# Z-scaling of the cost of all-electron diffusion Monte Carlo: N₂ and P₂

## Result

Let $\Delta=E_V-E_0$ be the energy by which diffusion Monte Carlo (DMC) lowers the variational energy of a trial function. A run of $M$ steps of length $\tau$ has the squared statistical error

$$
\sigma^2=\frac{2\Delta}{\tau M}.
$$

If $\Delta\propto Z^p$, $\tau\propto Z^{-2}$ and the processor time per sweep is $c\propto Z^q$, the processor time to a fixed absolute error obeys

$$
t\propto Z^{\,p+2+q}.
$$

For $p=3/2$ the exponent is $11/2$ with $q=2$ and $13/2$ with $q=3$. The same exponent governs the binding energy of a homonuclear dimer when the premises below hold for the atom and the dimer. A pseudopotential for which the three laws hold with the valence charge $Z_v$ in place of $Z$ divides the time by $(Z/Z_v)^{p+2+q}$.

**Conventions.** Imaginary time $\tau$ has the dimension of an inverse energy, so the projector is $e^{-\tau H}$. A sweep moves every electron once and counts as one step. $M$ counts the steps after equilibration, and $t$ is the processor time for these steps. The nuclei are fixed. $E_0$ is the lowest energy compatible with the nodes of the trial function.

## Problem

The binding energies

$$
D=2E_{\rm at}-E_{\rm mol}
$$

of N₂ and P₂ are to be computed by all-electron DMC, each with a standard error $\varepsilon=$ 10 meV. The atom and the molecule are treated in independent runs. The nuclear charges are $Z=7$ for N and $Z=15$ for P.

The model has these data and premises:

| Quantity | Value or law |
|---|---|
| Missing energy of the N atom, assumed | $\Delta_{\rm N}=$ 0.4 eV |
| Its scaling between atoms, assumed | $\Delta\propto Z^p$, $p=$ 1.5 |
| Missing energy of a dimer, assumed | twice that of its atom |
| Time per sweep of the N atom, assumed | $c_{\rm N}=$ 2 × 10⁻⁵ s |
| Scaling with electron number $N$, assumed | $c\propto N^q$, with $q=$ 2 or $q=$ 3 |
| Root-mean-square diffusive move of one electron, assumed | $f a_0/Z$, $f=$ 0.5 |

The value of $c_{\rm N}$ is the same for both choices of $q$. The step $\tau$ is the same in a dimer as in its atom.

Find:

1. the least processor time for each binding energy, and the ratio P₂ to N₂;
2. the error in the binding energy of P₂ if it receives the time that N₂ needs;
3. the times when a pseudopotential leaves $Z_v=5$ electrons per atom and the laws for $\Delta$, $\tau$ and $c$ hold with $Z_v$ in place of $Z$ and unchanged prefactors.

## Answers

| Processor time | $q=2$ | $q=3$ |
|---|---|---|
| N₂, all electrons | 5.97 × 10⁴ s | 9.22 × 10⁴ s |
| P₂, all electrons | 3.95 × 10⁶ s | 1.31 × 10⁷ s |
| Ratio P₂ to N₂ | 66.1 | 142 |
| N₂ or P₂, pseudopotential | 9380 s | 1.03 × 10⁴ s |

With the time of N₂, the error for P₂ is 81.3 meV for $q=2$ and 119 meV for $q=3$. These numbers belong to the model, since they rest on its assumed parameters.

## Solution

### Step 1. Error of a DMC run

Take a real, normalised trial function $\psi_T$. Its nodal pockets are assumed to be equivalent under permutations of electrons, so one pocket suffices. Define the local energy and its fluctuation by

$$
E_L=\frac{H\psi_T}{\psi_T},\qquad W=E_L-E_V,\qquad \langle W\rangle=0,
$$

where the average is over $\psi_T^2$. The guided walk without weights has a density $P$ that obeys

$$
\frac{\partial P}{\partial\tau}=\frac{\hbar^2}{2m_e}\nabla\cdot\left(\nabla P-2P\,\nabla\ln|\psi_T|\right).
$$

With $P=\psi_T g$ the bracket becomes $\psi_T\nabla g-g\nabla\psi_T$. Its divergence is $\psi_T\nabla^2g-g\nabla^2\psi_T$. Hence

$$
-\frac{\partial g}{\partial\tau}=H_Tg,\qquad
H_T=-\frac{\hbar^2}{2m_e}\nabla^2+\frac{\hbar^2}{2m_e}\frac{\nabla^2\psi_T}{\psi_T}=H-E_L .
$$

Here $H$ has a local potential, which cancels in $H-E_L$. By construction $H_T\psi_T=0$. Since $\psi_T$ has no node inside the pocket, it is the ground state of $H_T$ there. The other eigenvalues $\omega_n$ are positive; sums over $n$ include any continuum.

Let $W_{n0}$ be the matrix element of $W$ between the eigenstate $n$ and $\psi_T$. The propagator $e^{-sH_T}$ gives the autocorrelation of the local energy after an imaginary time $s$:

$$
C(s)=\langle W(s)W(0)\rangle=\sum_{n>0}|W_{n0}|^2e^{-\omega_ns}.
$$

The full Hamiltonian is $H=H_T+E_V+W$. Second-order perturbation theory in $W$ therefore gives

$$
E_0=E_V-\sum_{n>0}\frac{|W_{n0}|^2}{\omega_n},
$$

and integration of $C$ term by term yields

$$
\int_0^\infty C(s)\,ds=E_V-E_0=\Delta .
$$

The integrated autocorrelation and the energy lowering are thus the same quantity to second order in $W$.

DMC weights each configuration by $w=\exp(-\int W\,ds)$, taken over a preceding window of fixed length. Since $w=1+O(W)$, the weighted mean of $E_L$ is

$$
\bar E=E_V+\frac1M\sum_{i=1}^{M}W_i+O(W^2).
$$

Its variance to leading order in $W$ follows from the unweighted walk. For a run long compared with the correlation times,

$$
\sigma^2=\frac1M\left[C(0)+2\sum_{k=1}^{\infty}C(k\tau)\right].
$$

For one mode with $x=\omega_n\tau$, the geometric series is

$$
1+2\sum_{k=1}^{\infty}e^{-kx}=\frac{1+e^{-x}}{1-e^{-x}}\;\longrightarrow\;\frac{2}{x}\qquad(x\to0).
$$

Under the premise that $\omega_n\tau\ll1$ for the modes that carry the variance,

$$
\sigma^2=\frac{2}{\tau M}\int_0^\infty C(s)\,ds=\frac{2\Delta}{\tau M}.
$$

The units agree: $\Delta$ is an energy and $1/\tau$ is an energy, so $\sigma^2$ is an energy squared.

**Check on an oscillator.** In units with $\hbar=m=\omega=1$, take $H=-\tfrac12\partial_x^2+\tfrac12x^2$ and $\psi_T\propto e^{-ax^2/2}$. Then

$$
E_L=\frac a2+\frac{1-a^2}{2}x^2,\qquad E_V-E_0=\frac{(a-1)^2}{4a}.
$$

The fluctuation $W$ excites one mode, with $\omega_2=2a$, and

$$
\int_0^\infty C(s)\,ds=\frac{(1-a^2)^2}{16a^3}.
$$

The ratio of this integral to $E_V-E_0$ is $(1+a)^2/(4a^2)$. It tends to 1 as $a\to1$, where $W$ vanishes, as the second-order result requires.

### Step 2. Time step

The free part of the projector, $\exp(-\tau p^2/2m_e)$, spreads each coordinate of an electron with variance $\hbar^2\tau/m_e$. In three dimensions

$$
\langle r^2\rangle=\frac{3\hbar^2\tau}{m_e}.
$$

The model sets the root of this quantity to $fa_0/Z$. With the Hartree energy $E_h=\hbar^2/(m_ea_0^2)$,

$$
\tau=\frac{m_e}{3\hbar^2}\left(\frac{fa_0}{Z}\right)^2=\frac{f^2}{3Z^2E_h}.
$$

This is the law $\tau\propto Z^{-2}$. It also follows that the same imaginary time $\tau M$ takes more steps as $Z$ grows, in proportion to $Z^2$. The numerical steps are

$$
\tau_{\rm N}=\text{6.25 × 10⁻⁵}\ \mathrm{eV^{-1}},\qquad
\tau_{\rm P}=\text{1.36 × 10⁻⁵}\ \mathrm{eV^{-1}}.
$$

The error $\varepsilon$ in this problem is statistical; a bias from finite $\tau$ is not part of it.

### Step 3. Time for one total energy

To reach a standard error $\sigma$, a run needs $M=2\Delta/(\tau\sigma^2)$ steps. Its processor time is

$$
t=cM=\frac{A}{\sigma^2},\qquad A=\frac{2\Delta c}{\tau}.
$$

For neutral atoms $N=Z$, so $c\propto Z^q$. At fixed $\sigma$,

$$
t\propto Z^p\,Z^2\,Z^q=Z^{p+2+q}.
$$

The factors between P and N are:

| Source | Law | Factor P to N |
|---|---|---|
| Missing energy | $Z^{3/2}$ | 3.14 |
| Steps per imaginary time | $Z^2$ | 4.59 |
| Time per sweep, $q=2$ | $Z^2$ | 4.59 |
| Time per sweep, $q=3$ | $Z^3$ | 9.84 |

The product of the first three factors is 66.1. With the fourth in place of the third it is 142.

### Step 4. Time for a binding energy

The runs are independent, so the error of $D=2E_{\rm at}-E_{\rm mol}$ satisfies

$$
\varepsilon^2=4\sigma_{\rm at}^2+\sigma_{\rm mol}^2
=\frac{4A_{\rm at}}{t_{\rm at}}+\frac{A_{\rm mol}}{t_{\rm mol}}.
$$

The Cauchy–Schwarz inequality gives

$$
\left(\frac{4A_{\rm at}}{t_{\rm at}}+\frac{A_{\rm mol}}{t_{\rm mol}}\right)(t_{\rm at}+t_{\rm mol})\ge\left(2\sqrt{A_{\rm at}}+\sqrt{A_{\rm mol}}\right)^2 .
$$

Equality holds for $t_{\rm mol}/t_{\rm at}=\sqrt{A_{\rm mol}}/(2\sqrt{A_{\rm at}})$. The least total time is therefore

$$
t_D=\frac{\left(2\sqrt{A_{\rm at}}+\sqrt{A_{\rm mol}}\right)^2}{\varepsilon^2}.
$$

The dimer has twice the missing energy and twice the electrons of the atom. Its sweep takes $2^q$ times as long, and $\tau$ is unchanged. Thus $A_{\rm mol}=2^{q+1}A_{\rm at}$ and

$$
t_D=\frac{2\Delta_{\rm at}c_{\rm at}}{\tau\varepsilon^2}\,G_q,\qquad
G_q=\left(2+2^{(q+1)/2}\right)^2 .
$$

The factor $G_q$ does not depend on $Z$. It equals 23.3 for $q=2$ and 36 for $q=3$. The binding energy consequently has the same exponent $p+2+q$ as a total energy.

The processor time for a binding energy rises with $Z$ along a straight line on logarithmic axes, more steeply for $q=3$ than for $q=2$. Plotted is the least all-electron time $t_D$ of a homonuclear dimer for $\varepsilon=$ 10 meV, with $p=$ 1.5, $f=$ 0.5, $\Delta_{\rm N}=$ 0.4 eV and $c_{\rm N}=$ 2 × 10⁻⁵ s held fixed. The vertical lines mark N₂ and P₂.

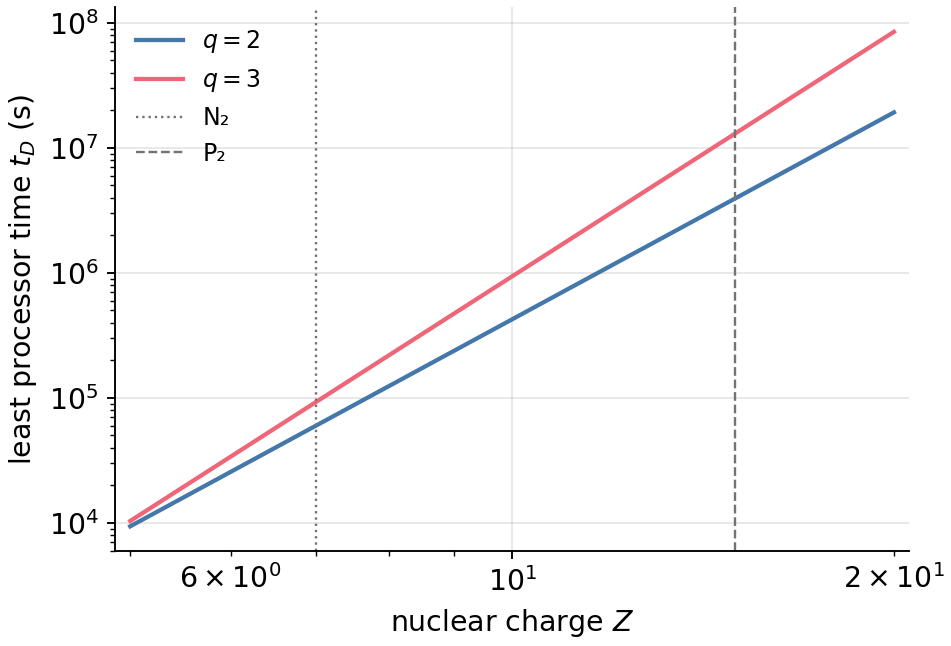

### Step 5. Numbers for all electrons

For the N atom,

$$
A_{\rm N}=\frac{2\Delta_{\rm N}c_{\rm N}}{\tau_{\rm N}}=\text{0.256}\ \mathrm{eV^2\,s}.
$$

Multiplication by $G_q$ and division by $\varepsilon^2$ gives 5.97 × 10⁴ s for $q=2$ and 9.22 × 10⁴ s for $q=3$.

For the P atom, $\Delta_{\rm P}=$ 1.25 eV. The sweep takes 9.18 × 10⁻⁵ s for $q=2$ and 1.97 × 10⁻⁴ s for $q=3$. The corresponding constants are

$$
A_{\rm P}=\text{16.9}\ \mathrm{eV^2\,s}\quad(q=2),\qquad
A_{\rm P}=\text{36.3}\ \mathrm{eV^2\,s}\quad(q=3).
$$

The times for P₂ are then 3.95 × 10⁶ s and 1.31 × 10⁷ s. Their ratios to the times for N₂ are

$$
\left(\frac{15}{7}\right)^{11/2}=\text{66.1},\qquad
\left(\frac{15}{7}\right)^{13/2}=\text{142} .
$$

For $q=2$ the molecule receives the fraction

$$
u=\frac{2^{3/2}}{2+2^{3/2}}=\text{0.586}
$$

of the time. Division of each share by its time per sweep gives the numbers of steps:

| Run, $q=2$ | N | P |
|---|---|---|
| Molecule | 4.37 × 10⁸ | 6.29 × 10⁹ |
| Atom | 1.24 × 10⁹ | 1.78 × 10¹⁰ |

As a check, these steps are put back into $\sigma^2=2\Delta/(\tau M)$. For P₂ the molecule contributes $\sigma_{\rm mol}=$ 7.65 meV, and the atom contributes $2\sigma_{\rm at}=$ 6.44 meV. The root of the sum of their squares is the required 10 meV.

### Step 6. P₂ with the time of N₂

At fixed time, the formula for $t_D$ gives $\varepsilon\propto A_{\rm at}^{1/2}$. Hence

$$
\varepsilon_{\rm P}=\varepsilon\left(\frac{15}{7}\right)^{(p+2+q)/2}.
$$

This is 81.3 meV for $q=2$ and 119 meV for $q=3$.

### Step 7. Pseudopotential

A nonlocal pseudopotential $V_{\rm nl}$ is taken in its localised form $\psi_T^{-1}V_{\rm nl}\psi_T$. This form acts as a multiplicative potential, so Step 1 applies with $E_0$ as the lowest energy of the localised Hamiltonian at the given nodes.

The premise of part 3 replaces $Z$ by $Z_v$ in the laws for $\Delta$, $\tau$ and $c$. In particular, the length that sets the move becomes $a_0/Z_v$. The time becomes

$$
t_D^{\rm pp}=t_D\left(\frac{Z_v}{Z}\right)^{p+2+q}.
$$

Both atoms have $Z_v=5$, so in this model N₂ and P₂ need the same time: 9380 s for $q=2$ and 1.03 × 10⁴ s for $q=3$. The factors saved relative to all-electron runs are:

| Dimer | $Z/Z_v$ | $q=2$ | $q=3$ |
|---|---|---|---|
| N₂ | 7/5 | 6.36 | 8.91 |
| P₂ | 3 | 421 | 1260 |

The quotient of the two rows restores the all-electron ratio of P₂ to N₂, because the pseudopotential time cancels.